# Commutation relations of angular momentum

## 1. Conventions and result

The axes $x,y,z$ are right-handed and fixed in space, with unit vectors $\mathbf e_a$. Every component below refers to these axes. Repeated Cartesian indices are summed, $\varepsilon_{xyz}=+1$, and

$$\varepsilon_{jab}\,\varepsilon_{jcd}=\delta_{ac}\delta_{bd}-\delta_{ad}\delta_{bc},\qquad \varepsilon_{abc}\,\varepsilon_{abd}=2\delta_{cd}. \tag{1}$$

Rotations are active: the system turns and the axes stay. In a product the right-hand factor acts first. The rotation by $\theta$ about the unit vector $\mathbf n$, counterclockwise as seen from the tip of $\mathbf n$, is

$$R(\mathbf n,\theta)\,\mathbf v=\mathbf v\cos\theta+(\mathbf n\times\mathbf v)\sin\theta+\mathbf n\,(\mathbf n\cdot\mathbf v)(1-\cos\theta). \tag{2}$$

Define real antisymmetric matrices $G_a$ by $G_a\mathbf v=\mathbf e_a\times\mathbf v$, that is $(G_a)_{bc}=-\varepsilon_{abc}$. Equation (2) gives $dR/d\theta=(\mathbf n\cdot\mathbf G)R$, so $R=\exp(\theta\,\mathbf n\cdot\mathbf G)$.

On quantum states the rotation acts through the unitary operator

$$U(\mathbf n,\theta)=\exp(-i\theta\,\mathbf n\cdot\mathbf J/\hbar), \tag{3}$$

with Hermitian generators $J_x,J_y,J_z$. Write $R_a(\theta)$ and $U_a(\theta)$ for $\mathbf n=\mathbf e_a$. The symbol $\mathbf J^2$ is the operator $J_aJ_a$; a plain $J$ is the quantum number in its eigenvalue $\hbar^2J(J+1)$.

**Regularity premise.** Operator equations are applied to a dense set of states that the operators in use map into itself, and on which products of the $U$ are smooth in the rotation vectors $\theta\mathbf n$.

**Result.**

$$[J_a,J_b]=i\hbar\,\varepsilon_{abc}J_c, \tag{4}$$

$$[\mathbf J^2,J_a]=0. \tag{5}$$

Equation (4) has a vector form. By the antisymmetry of $\varepsilon$ and by (1),

$$(\mathbf J\times\mathbf J)_c=\tfrac12\varepsilon_{abc}[J_a,J_b]=\tfrac12 i\hbar\,\varepsilon_{abc}\varepsilon_{abd}J_d=i\hbar J_c .$$

Conversely, the three components of $\mathbf J\times\mathbf J$ are $[J_y,J_z]$, $[J_z,J_x]$ and $[J_x,J_y]$. Hence (4) is equivalent to $\mathbf J\times\mathbf J=i\hbar\mathbf J$.

## 2. Route A: composition of small rotations

**Premises.**

- (A1) A rotation $R$ near the identity, with rotation vector $\theta\mathbf n$, is represented by the operator (3), written $U(R)$.
- (A2) Near the identity, $U(R_1)U(R_2)=U(R_1R_2)$.

### Step 1. Two rotations in both orders

Take a small angle $\eta$ and put $C=\cos\eta$, $S=\sin\eta$, $D=1-C$. From (2),

$$R_x(\eta)=\begin{pmatrix}1&0&0\\0&C&-S\\0&S&C\end{pmatrix},\qquad R_y(\eta)=\begin{pmatrix}C&0&S\\0&1&0\\-S&0&C\end{pmatrix}.$$

Multiply:

$$R_xR_y=\begin{pmatrix}C&0&S\\S^2&C&-SC\\-SC&S&C^2\end{pmatrix},\qquad R_yR_x=\begin{pmatrix}C&S^2&SC\\0&C&-S\\-S&SC&C^2\end{pmatrix}. \tag{6}$$

Subtract:

$$R_xR_y-R_yR_x=S^2\begin{pmatrix}0&-1&0\\1&0&0\\0&0&0\end{pmatrix}+SD\begin{pmatrix}0&0&1\\0&0&1\\1&1&0\end{pmatrix}.$$

The first matrix on the right is $G_z$. The coefficients are $S^2=\eta^2+O(\eta^4)$ and $SD=\eta^3/2+O(\eta^5)$. Since $R_z(\eta^2)=1+\eta^2G_z+O(\eta^4)$,

$$R_x(\eta)R_y(\eta)-R_y(\eta)R_x(\eta)=R_z(\eta^2)-1+O(\eta^3). \tag{7}$$

The two orders agree to first order in $\eta$. At second order they differ by a rotation about $z$.

### Step 2. Turn the difference into a product

Premise (A2) concerns products, while (7) contains differences. Define therefore the loop

$$Q(\eta)=R_x(\eta)R_y(\eta)R_x(-\eta)R_y(-\eta)=R_xR_y\,(R_yR_x)^{-1},$$

which is itself a rotation. Multiply (7) on the right by $(R_yR_x)^{-1}=1+O(\eta)$:

$$Q(\eta)=1+\eta^2G_z+O(\eta^3). \tag{8}$$

By (2), the antisymmetric part of a rotation matrix is $\sin\theta\;\mathbf n\cdot\mathbf G$. For $Q$ this gives $\mathbf n\sin\theta=\eta^2\mathbf e_z+O(\eta^3)$. The angle of $Q$ tends to zero with $\eta$, so its rotation vector is $\theta\mathbf n=\eta^2\mathbf e_z+O(\eta^3)$. By (A1),

$$U(Q)=1-\frac{i}{\hbar}\eta^2J_z+O(\eta^3). \tag{9}$$

### Step 3. The same loop in operators

For two operators $X$ and $Y$, keeping the order of the factors,

$$e^{\pm\eta X}e^{\pm\eta Y}=1\pm\eta(X+Y)+\eta^2\left(\tfrac12X^2+XY+\tfrac12Y^2\right)+O(\eta^3).$$

Multiply the expression with the upper sign by that with the lower sign. The first-order terms cancel. The coefficient of $\eta^2$ is

$$X^2+2XY+Y^2-(X+Y)^2=XY-YX .$$

Thus $e^{\eta X}e^{\eta Y}e^{-\eta X}e^{-\eta Y}=1+\eta^2[X,Y]+O(\eta^3)$. With $X=-iJ_x/\hbar$ and $Y=-iJ_y/\hbar$,

$$U_x(\eta)U_y(\eta)U_x(-\eta)U_y(-\eta)=1-\frac{\eta^2}{\hbar^2}[J_x,J_y]+O(\eta^3). \tag{10}$$

### Step 4. Compare

Applied three times, (A2) makes the left side of (10) equal to $U(Q)$. Equate (9) and (10), subtract 1, divide by $\eta^2$ and let $\eta\to0$:

$$-\frac{1}{\hbar^2}[J_x,J_y]=-\frac{i}{\hbar}J_z,\qquad\text{so}\qquad [J_x,J_y]=i\hbar J_z .$$

The remainders vanish in the limit, so this relation carries no small-angle error.

The cyclic relabelling $x\to y\to z\to x$ takes right-handed axes into right-handed axes and leaves the form of (2) unchanged. Steps 1 to 4 then give $[J_y,J_z]=i\hbar J_x$ and $[J_z,J_x]=i\hbar J_y$. A commutator is antisymmetric and vanishes for equal indices, so these three relations fix all nine cases of (4).

### Step 5. The square

Use $[XY,Z]=X[Y,Z]+[X,Z]Y$ and (4):

$$[\mathbf J^2,J_a]=J_b[J_b,J_a]+[J_b,J_a]J_b=i\hbar\,\varepsilon_{bac}\,(J_bJ_c+J_cJ_b).$$

The bracket is symmetric in $b,c$ and $\varepsilon_{bac}$ is antisymmetric in them. The sum is zero, which is (5).

## 3. Route B: canonical commutators

Model a homonuclear diatomic molecule as two labelled point masses $M$ without spin or electronic degrees of freedom. Introduce

$$\mathbf r=\mathbf r_2-\mathbf r_1,\qquad \mathbf p=\tfrac12(\mathbf p_2-\mathbf p_1),\qquad \mathbf r_{\rm cm}=\tfrac12(\mathbf r_1+\mathbf r_2),\qquad \mathbf p_{\rm cm}=\mathbf p_1+\mathbf p_2 .$$

Substitution gives $\mathbf r_1\times\mathbf p_1+\mathbf r_2\times\mathbf p_2=\mathbf r_{\rm cm}\times\mathbf p_{\rm cm}+\mathbf r\times\mathbf p$. The last term is the rotational angular momentum about the centre of mass.

**Premises.**

- (B1) States of the relative motion are one-component, square-integrable functions $\psi(\mathbf r)$, and $\mathbf p=-i\hbar\nabla$. Hence $[r_a,p_b]=i\hbar\delta_{ab}$ and $[r_a,r_b]=[p_a,p_b]=0$.
- (B2) The angular momentum is $\mathbf L=\mathbf r\times\mathbf p$, that is $L_a=\varepsilon_{ajk}r_jp_k$.
- (B3) A rotation carries $\psi(\mathbf r)$ into $\psi(R^{-1}\mathbf r)$.

Each term of $L_a$ has $j\ne k$. Its two Hermitian factors commute, so $L_a$ is Hermitian and independent of their order.

### Step 1. Commutators with position and momentum

From (B1) and (B2),

$$[L_a,r_b]=\varepsilon_{ajk}\,r_j\,[p_k,r_b]=-i\hbar\,\varepsilon_{ajb}\,r_j=i\hbar\,\varepsilon_{abc}\,r_c, \tag{11}$$

$$[L_a,p_b]=\varepsilon_{ajk}\,[r_j,p_b]\,p_k=i\hbar\,\varepsilon_{abc}\,p_c. \tag{12}$$

### Step 2. Commutator of two components

Insert $L_b=\varepsilon_{bjk}r_jp_k$ and use the product rule with (11) and (12):

$$[L_a,L_b]=\varepsilon_{bjk}\left([L_a,r_j]\,p_k+r_j\,[L_a,p_k]\right)=i\hbar\left(\varepsilon_{bjk}\varepsilon_{ajl}\,r_lp_k+\varepsilon_{bjk}\varepsilon_{akl}\,r_jp_l\right).$$

Contract each pair with (1), leaving every $r$ to the left of every $p$:

$$\varepsilon_{bjk}\varepsilon_{ajl}\,r_lp_k=\delta_{ab}\,\mathbf r\cdot\mathbf p-r_bp_a,\qquad \varepsilon_{bjk}\varepsilon_{akl}\,r_jp_l=r_ap_b-\delta_{ab}\,\mathbf r\cdot\mathbf p .$$

The terms in $\delta_{ab}$ cancel. Again by (1), $r_ap_b-r_bp_a=\varepsilon_{abc}L_c$. Therefore

$$[L_a,L_b]=i\hbar\,(r_ap_b-r_bp_a)=i\hbar\,\varepsilon_{abc}L_c. \tag{13}$$

### Step 3. The square, without using (13)

Equation (1) gives

$$\mathbf L^2=r_jp_kr_jp_k-r_jp_kr_kp_j .$$

In the first term use $p_kr_j=r_jp_k-i\hbar\delta_{jk}$; it becomes $r^2p^2-i\hbar\,\mathbf r\cdot\mathbf p$. In the second use $p_kr_k=r_kp_k-3i\hbar$; it becomes $r_jr_kp_kp_j-3i\hbar\,\mathbf r\cdot\mathbf p$. The same reordering gives $r_jr_kp_kp_j=(\mathbf r\cdot\mathbf p)^2+i\hbar\,\mathbf r\cdot\mathbf p$. Collecting terms,

$$\mathbf L^2=r^2p^2-(\mathbf r\cdot\mathbf p)^2+i\hbar\,\mathbf r\cdot\mathbf p. \tag{14}$$

Let each of $\mathbf V$ and $\mathbf W$ be $\mathbf r$ or $\mathbf p$. By (11) and (12),

$$[L_a,\mathbf V\cdot\mathbf W]=i\hbar\,\varepsilon_{abc}\,(V_cW_b+V_bW_c)=0,$$

because the bracket is symmetric in $b,c$. So $L_a$ commutes with $r^2$, $p^2$ and $\mathbf r\cdot\mathbf p$. Equation (14) is built from these three operators, and $[\mathbf L^2,L_a]=0$ follows.

### Step 4. L is the generator in (3)

Fix $\mathbf n$ and put $\psi_\theta(\mathbf r)=\psi(R(\mathbf n,-\theta)\,\mathbf r)$, as (B3) prescribes. The map $\psi\mapsto\psi_\theta$ is invertible and, since $\det R=1$, preserves the norm; it is unitary. Angles about one axis add, so for a small increment $\delta$

$$\psi_{\theta+\delta}(\mathbf r)=\psi_\theta(R(\mathbf n,-\delta)\,\mathbf r)=\psi_\theta(\mathbf r)-\delta\,(\mathbf n\times\mathbf r)\cdot\nabla\psi_\theta(\mathbf r)+O(\delta^2).$$

The triple product gives $(\mathbf n\times\mathbf r)\cdot\nabla=\mathbf n\cdot(\mathbf r\times\nabla)=i\,\mathbf n\cdot\mathbf L/\hbar$. Hence

$$\frac{\partial\psi_\theta}{\partial\theta}=-\frac{i}{\hbar}\,\mathbf n\cdot\mathbf L\;\psi_\theta .$$

The maps form a strongly continuous one-parameter unitary group, so by Stone's theorem $\psi_\theta=\exp(-i\theta\,\mathbf n\cdot\mathbf L/\hbar)\,\psi$. Comparison with (3) gives $\mathbf J=\mathbf L$. Steps 2 and 3 are then (4) and (5).

### Step 5. The composition rule as a consequence

Expand both orders of the product to second order. The linear terms and the terms in $L_x^2$ and $L_y^2$ cancel in the difference, and (13) gives

$$U_x(\eta)U_y(\eta)-U_y(\eta)U_x(\eta)=-\frac{\eta^2}{\hbar^2}[L_x,L_y]+O(\eta^3)=U_z(\eta^2)-1+O(\eta^3).$$

This is the operator counterpart of (7), obtained without multiplying rotation matrices about different axes.

## 4. Example: N₂ as a rigid rotor in J = 1

### Model

The operator $\mathbf r\times\nabla$ annihilates any function of $r=\lvert\mathbf r\rvert$. So $\mathbf J$ acts on the direction of the molecular axis, and (4) and (5) hold for functions on the unit sphere. Fix the bond length at $r_0$ and take

$$H=\frac{\mathbf J^2}{2I},\qquad I=\tfrac12Mr_0^2 .$$

By (5), $[H,J_a]=0$: all three space-fixed components are conserved. With $M$ = 14 amu and an assumed bond length $r_0$ = 0.11 nm, the model has $I$ = 1.41 × 10⁻⁴⁶ kg m².

### Matrices

The three functions $\chi_b=\sqrt{3/4\pi}\;r_b/r$ are orthonormal on the unit sphere. Apply (11) to the function $1/r$, which $L_a$ annihilates:

$$J_a\chi_b=i\hbar\,\varepsilon_{abc}\,\chi_c .$$

They therefore span an invariant space, in which $J_a$ has the matrix $i\hbar G_a$. From (1), $G_aG_a=-2$, so $\mathbf J^2=2\hbar^2$ and $J=1$. The three states share the energy $E_1=\hbar^2/I$, which is 0.494 meV in the model.

In this basis (3) becomes

$$U(\mathbf n,\theta)=\exp(\theta\,\mathbf n\cdot\mathbf G)=R(\mathbf n,\theta). \tag{15}$$

The operators built by Route B thus satisfy (A1) and (A2).

With Condon–Shortley phases, the states $\lvert J,m\rangle$ with $J_z=m\hbar$ are

$$\lvert1,\pm1\rangle=\mp\frac{\chi_x\pm i\chi_y}{\sqrt2},\qquad \lvert1,0\rangle=\chi_z .$$

In the order $m=1,0,-1$, $J_z=\hbar\,\mathrm{diag}(1,0,-1)$ and

$$J_x=\frac{\hbar}{\sqrt2}\begin{pmatrix}0&1&0\\1&0&1\\0&1&0\end{pmatrix},\qquad J_y=\frac{\hbar}{\sqrt2}\begin{pmatrix}0&-i&0\\i&0&-i\\0&i&0\end{pmatrix}.$$

The two products are

$$J_xJ_y=\frac{i\hbar^2}{2}\begin{pmatrix}1&0&-1\\0&0&0\\1&0&-1\end{pmatrix},\qquad J_yJ_x=\frac{i\hbar^2}{2}\begin{pmatrix}-1&0&-1\\0&0&0\\1&0&1\end{pmatrix}.$$

Their difference is $i\hbar^2\,\mathrm{diag}(1,0,-1)=i\hbar J_z$, as (4) requires.

In $\lvert1,1\rangle$ the matrices give $\langle J_x\rangle=\langle J_y\rangle=0$ and $\langle J_x^2\rangle=\langle J_y^2\rangle=\hbar^2/2$. The product of standard deviations is $\Delta J_x\,\Delta J_y=\hbar^2/2$. It equals the Robertson lower bound $\tfrac12\lvert\langle[J_x,J_y]\rangle\rvert=\tfrac12\hbar\lvert\langle J_z\rangle\rvert$.

### The loop at finite angle

Prepare $\lvert1,1\rangle$. Rotate by $-\eta$ about $y$, by $-\eta$ about $x$, by $\eta$ about $y$ and by $\eta$ about $x$. By (15) the matrix of this sequence in the basis $\chi_b$ is $Q=R_xR_y(R_yR_x)^{\mathsf T}$. From (6),

$$Q_{xx}=Q_{yy}=1-S^2D,\qquad Q_{xy}=-S^2,\qquad Q_{yx}=S^2(1-D^2).$$

The amplitude to remain in the initial state is

$$\mathcal A=\tfrac12\left[Q_{xx}+Q_{yy}+i\,(Q_{xy}-Q_{yx})\right]=1-S^2D-iS^2\left(1-\tfrac12D^2\right).$$

Write $\mathcal A=\lvert\mathcal A\rvert e^{-i\Phi}$. The identity $S^2=D(2-D)$ gives $\lvert\mathcal A\rvert=1-\tfrac12S^2D^2$. For $0<\eta<\pi/2$ the phase, and the probability $P$ of ending with $m\ne1$, are

$$\Phi=\arctan\frac{S^2\left(1-\tfrac12D^2\right)}{1-S^2D}=\eta^2+O(\eta^4),$$

$$P=1-\left(1-\tfrac12S^2D^2\right)^2=\tfrac14\eta^6+O(\eta^8).$$

| $\eta$ (rad) | $\Phi$ (rad) | $\Phi/\eta^2$ | $P$ | $P/\eta^6$ |
|---|---|---|---|---|
| 0.4 | 0.1518 | 0.9489 | 9.45 × 10⁻⁴ | 0.2307 |
| 0.2 | 0.03947 | 0.9868 | 1.57 × 10⁻⁵ | 0.2450 |
| 0.1 | 0.009967 | 0.9967 | 2.49 × 10⁻⁷ | 0.2488 |
| 0.05 | 0.002498 | 0.9992 | 3.90 × 10⁻⁹ | 0.2497 |

As $\eta\to0$, $\Phi/\eta^2\to1$ and $P/\eta^6\to1/4$. To second order the loop multiplies the state by $e^{-i\eta^2}$, which is the action of $U_z(\eta^2)$ on $m=1$. The $O(\eta^3)$ remainder in (8) supplies the amplitude for a change of $m$, whence a probability of order $\eta^6$. Neither $\Phi$ nor $P$ depends on $M$ or $r_0$.

The phase $\Phi$ and the probability $P$ for the initial state $\lvert1,1\rangle$ are plotted against the loop angle $\eta$ on logarithmic axes, together with their leading terms $\eta^2$ and $\eta^6/4$. At small $\eta$ they follow straight lines of slopes 2 and 6, so the change of $m$ dies away much faster than the phase and the loop acts as the rotation $U_z(\eta^2)$. As $\eta$ approaches $\pi/2$, both fall below their leading terms, and $P$ is no longer small.

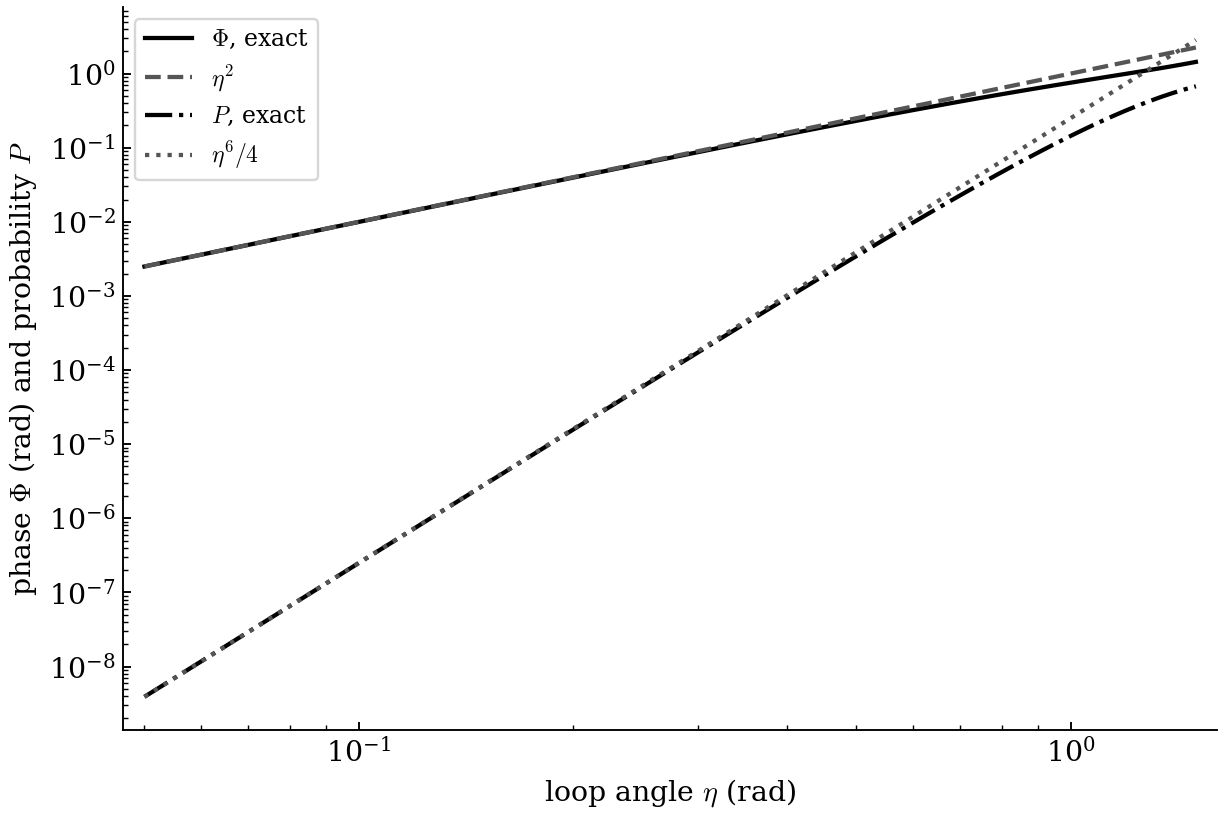

## 5. What each route assumes

Both routes use right-handed space-fixed axes, active rotations and the regularity premise. Neither uses a Hamiltonian, so (4) and (5) hold whether or not $\mathbf J$ is conserved.

| | Route A | Route B |
|---|---|---|
| Definition of $\mathbf J$ | generator in (3) | $\mathbf r\times\mathbf p$ |
| Input | product law (A2) | canonical commutators (B1) |
| States | any Hilbert space with (A1), (A2) | one-component functions of $\mathbf r$ |
| Source of $\hbar$ | scale chosen in (3) | $[r_a,p_b]=i\hbar\delta_{ab}$ |
| Source of $\varepsilon_{abc}$ | matrix products (6) | cross product in (B2) |
| Proof of (5) | from (4) | from the scalar form (14) |

### Route A

**Sign and scale.** Replacing $\mathbf J$ by $\lambda\mathbf J$ multiplies the structure constant $i\hbar$ in (4) by $\lambda$. The sign and the factor $\hbar$ in (4) are thus tied to those in the exponent of (3).

**Phases.** States that differ by a phase factor are physically the same, so (A2) may be weakened to hold up to a phase factor that is smooth in the two rotations. The loop (10) then equals $e^{i\gamma(\eta)}U(Q)$ with $\gamma(0)=0$. Neither (9) nor (10) has a first-order term, so $\gamma=-\beta_z\eta^2/\hbar+O(\eta^3)$ with a real constant $\beta_z$. Step 4 of Route A and its cyclic versions now give

$$[J_a,J_b]=i\hbar\,\varepsilon_{abc}\,(J_c+\beta_c).$$

Constants drop out of commutators, so $J_a'=J_a+\beta_a$ obeys (4). This shift multiplies $U(\mathbf n,\theta)$ by the phase factor $e^{-i\theta\,\mathbf n\cdot\boldsymbol\beta/\hbar}$. Under the weaker premise, (4) holds after this choice of phases.

**Locality.** Premises (A1) and (A2) concern rotations near the identity and do not require $U(\mathbf n,2\pi)=1$. Take $\mathbf J=\hbar\boldsymbol\sigma/2$, with the Pauli matrices $\sigma_a$. Then

$$U=\cos\tfrac{\theta}{2}-i\,\mathbf n\cdot\boldsymbol\sigma\,\sin\tfrac{\theta}{2},\qquad U\,(\mathbf v\cdot\boldsymbol\sigma)\,U^\dagger=(R\mathbf v)\cdot\boldsymbol\sigma .$$

The matrices $U(R_1)U(R_2)$ and $U(R_1R_2)$ transform every $\sigma_a$ alike and have unit determinant, so they agree up to a sign. By continuity the sign is $+$ near the identity. Route A therefore covers spin 1/2, for which $U(\mathbf n,2\pi)=-1$.

### Route B

**Coordinates.** Premises (B1) and (B2) suffice for (13) and for $[\mathbf L^2,L_a]=0$. Premise (B3) enters in Step 4, where it identifies $\mathbf L$ with the generator of rotations. No product law for different axes is assumed.

**Integer projections.** Since $R(\mathbf n,2\pi)=1$, (B3) gives $U(\mathbf n,2\pi)=1$. An eigenstate of $L_z$ with eigenvalue $m\hbar$ must then have $e^{-2\pi im}=1$, so $m$ is an integer. Route B covers orbital angular momentum, including the rotor states of Section 4, and excludes $m=\pm1/2$. The matrices $\hbar\boldsymbol\sigma/2$ obey (4) and have $m=\pm1/2$, so the restriction to integers comes from the premises of Route B and does not follow from (4).